**Appendix: Power and linewidth of a one-mode spin Hall oscillator**

**Model.** A charge current in the Pt layer of a Pt/Py nanoconstriction drives, through the spin Hall effect, a spin current into the Py layer. Its torque is modelled as negative damping of a single magnetisation mode. The complex amplitude c = √p e^(−iφ) has power p and obeys

dc/dt + iω(p)c + Γ₊(p)c − Γ₋(p)c = f(t),

ω(p) = ω₀ + Np, Γ₊(p) = Γ₀(1 + Qp), Γ₋(p) = ζΓ₀(1 − p).

All rates are angular, and Γ₊ and Γ₋ are amplitude rates. The ratio ζ of current to threshold current exceeds 1, and Q > −1.

The precession is taken as circular about an axis z, with p = (1 − m_z)/2, where m_z is the z component of the unit magnetisation. The action conjugate to φ is the lost spin angular momentum λp, with λ = 2M_sV/γ and γ = gμ_B/ħ. Here M_s is the magnetisation and V the mode volume. The stored energy H(p) therefore satisfies dH/dp = λω(p).

**Stationary power.** Without noise, a nonzero steady state needs Γ₊ = Γ₋, or 1 + Qp₀ = ζ(1 − p₀). Hence

p₀ = (ζ − 1)/(ζ + Q), ω(p₀) = ω₀ + Np₀.

**Noise.** The complex white noise has ⟨f(t)f*(t′)⟩ = 2Dδ(t − t′) and ⟨f(t)f(t′)⟩ = 0. It is taken to be the thermal noise that belongs to Γ₊; the current is assumed to add none. With the current off, zero probability flux requires Γ₊P + D dP/dp = 0. The Boltzmann distribution P ∝ exp(−H/kT) satisfies this if D(p) = Γ₊(p)kT/[λω(p)]. Above threshold, D is evaluated at p₀.

**Two real variables.** Write p = p₀ + x and f e^(iφ) = u + iv. The real noises u and v are independent, each with correlation Dδ(t − t′). To first order in x and the noise,

dx/dt = −κx + 2√p₀ u,

dφ/dt = ω(p₀) + Nx − v/√p₀,

where κ = 2p₀G and G = dΓ₊/dp − dΓ₋/dp at p₀. For the rates above, G = Γ₀(ζ + Q), so κ = 2Γ₀(ζ − 1). These two linear equations, with signal √p₀ e^(−iφ), are the minimal model solved below.

**Closed solution.** Define ν = N/G, E(p₀) = λω(p₀)p₀ and

Δ₀ = D/p₀ = Γ₊(p₀)kT/E(p₀).

The noise v contributes Δ₀τ to the phase variance after a time τ. The noise u first changes the power, which then shifts the frequency. For stationary x, integrating the squared response to u gives the second contribution, and the sum is

Var φ(τ) = Δ₀[(1 + ν²)τ − ν²(1 − e^(−κτ))/κ].

The phase is Gaussian, so the normalised signal correlation, apart from the carrier factor, is

K(τ) = exp(−Var φ/2) = exp[−aτ + b(1 − e^(−κτ))],

a = (1 + ν²)Δ₀/2, b = ν²Δ₀/(2κ).

Expanding the exponential of −b e^(−κτ) and taking the Fourier transform gives the spectrum at detuning δ from ω(p₀):

S(δ) = 2p₀e^b Σₙ [(−b)ⁿ/n!] (a + nκ)/[(a + nκ)² + δ²], n = 0, 1, 2, …

The n = 0 term is a Lorentzian of full width

2a = (1 + ν²)Γ₊(p₀)kT/E(p₀).

**Numbers.** The temperature is 300 K and ζ = 1.25. The assumed model parameters are:

- mode volume 150 nm × 150 nm × 5 nm, M_s = 8 × 10⁵ A/m and g = 2;
- ω₀/2π = 6 GHz and N/2π = −1.5 GHz;
- Γ₀/2π = 100 MHz and Q = 1.

The solution gives:

| Quantity | Value |
|---|---|
| p₀ | 0.111 |
| ω(p₀)/2π | 5.83 GHz |
| E(p₀)/kT | 1010 |
| ν | −6.67 |
| κ/2π | 50.0 MHz |
| Δ₀/2π | 0.110 MHz |
| b | 0.0491 |
| 2a/2π | 5.02 MHz |

**Comparison with the general statement.** For any smooth ω(p), Γ₊(p) and Γ₋(p) with a stable p₀ > 0, the same linearisation holds with N = dω/dp and G taken at p₀. The general full linewidth (1 + ν²)Γ₊(p₀)kT/E(p₀) is thus identical to the width of the n = 0 term.

The complete spectrum also contains the terms n ≥ 1. Solving S(δ) = S(0)/2 numerically gives a full width at half maximum of 5.007 MHz, against 5.018 MHz from the formula. The complete line is narrower by 0.23 %. For N = 0, both ν and b vanish, the terms n ≥ 1 disappear, and the whole line is a Lorentzian of width Δ₀.

The plot below shows both widths in the linearised model against ζ, with the temperature fixed at 300 K and all other parameters as listed under Numbers. Both widths fall as the current rises. The complete line is narrower than the n = 0 term, and the gap widens towards threshold.

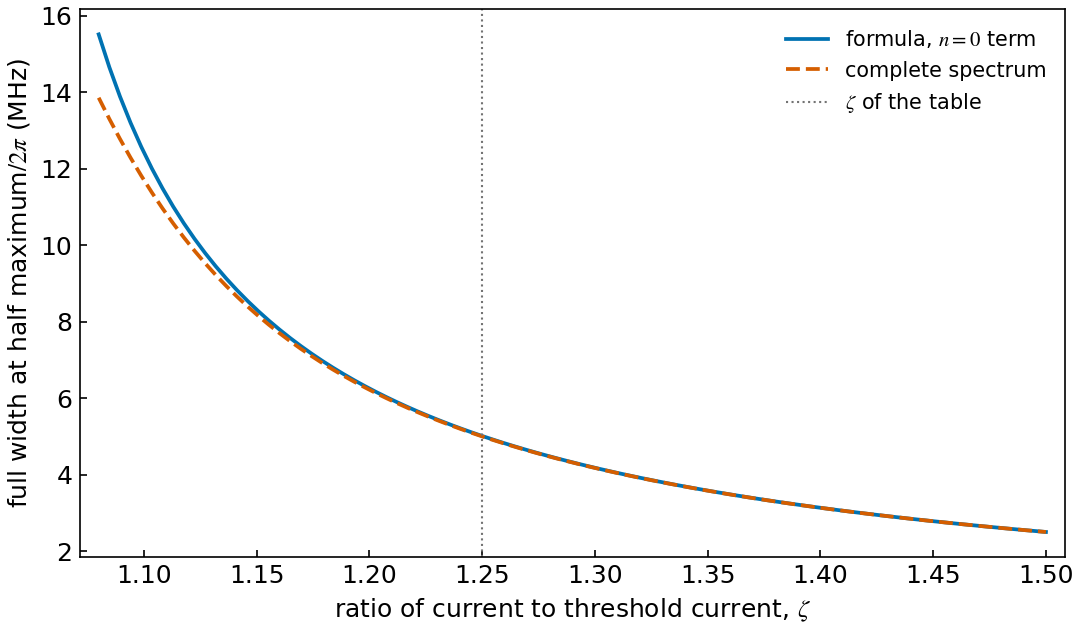

The energy in the formula is E(p₀) = λω(p₀)p₀. The stored energy is H(p₀) = E(p₀) − λNp₀²/2, measured from H(0) = 0. The two coincide for N = 0; here H(p₀)/E(p₀) = 1.014.

The result rests on one mode, circular precession, thermal white noise and first-order fluctuations about p₀. In the model, the root-mean-square power fluctuation is √(2Δ₀/κ) p₀, or 6.6 % of p₀.